# Worked example: how fast a core pair loses its partners

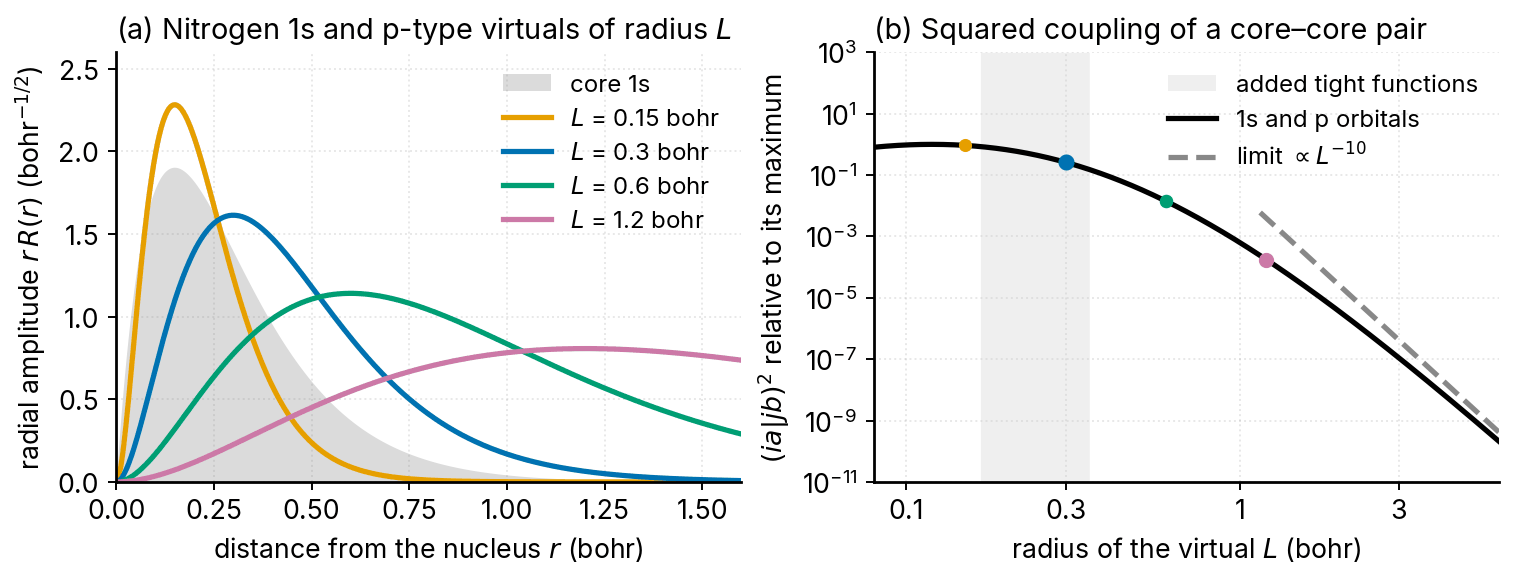

**Data.** The grey shape is a model nitrogen 1s orbital, a single exponential with effective charge 6.7. The coloured curves are model p-type virtual orbitals, each with its radial maximum at $L$. Two 1s electrons of opposite spin, $i$ and $j$, are excited into virtuals $a$ and $b$ of the same radius. The integral $(ia|jb)$ is the Coulomb interaction between the product clouds $\varphi_i\varphi_a$ and $\varphi_j\varphi_b$. Its square, divided by the excitation energy, is the amount by which this one excitation lowers the energy at second order. The pair's correlation energy is the sum over all such excitations.

**Problem.** (a) From panel (a) alone, estimate how much $(ia|jb)^2$ falls when $L$ doubles from 0.6 to 1.2 bohr. (b) Why is this less than the $L^{-10}$ limit predicts? (c) How compact must a virtual be to keep a tenth of the maximum squared coupling?

**Solution.**

(a) A product cloud exists only where grey and coloured amplitudes are both appreciable. For the teal and pink orbitals, the product is largest near $r\approx0.3$ to $0.35$ bohr. Go to the place where orange crosses teal, and compare the heights of teal and pink there. Their ratio is a little over 3.

Each cloud contains one virtual, so the integral contains this ratio twice and its square four times. The fall is therefore roughly $3.2^4\approx100$. The teal and pink dots in panel (b) confirm it: they lie about two decades apart.

(b) Close to the nucleus, a normalized p-type virtual has radial amplitude proportional to $L^{-5/2}r^2$. Doubling $L$ there lowers it by $2^{5/2}\approx5.7$, and the fourth power gives $2^{10}=1024$. That is the dashed line's slope.

At the distance used in (a), however, teal has already left its initial $r^2$ rise and is bending towards its maximum. This reduces its lead over pink. The tenth power needs virtuals that are still on their first rise throughout the core, which is why the black curve becomes nearly parallel to the dashed line only at the far right.

(c) In panel (b), follow the $10^{-1}$ level to the black curve and read down to the axis. The limiting radius lies just beyond the right edge of the shaded band. That band marks the radial maxima of tight Gaussian functions chosen to supplement a valence basis, cc-pVTZ, so they all fall on the useful side.

**Check with a full atom.** In second-order calculations on nitrogen, adding the 13 tight functions to cc-pVTZ lowered the core correlation energy, core–valence pairs included, by 38.7 mEh. Adding 13 diffuse functions of the same angular types lowered it by only 0.8 mEh. Number and angular type are the same in both tests, so the difference comes from the functions' radial extent.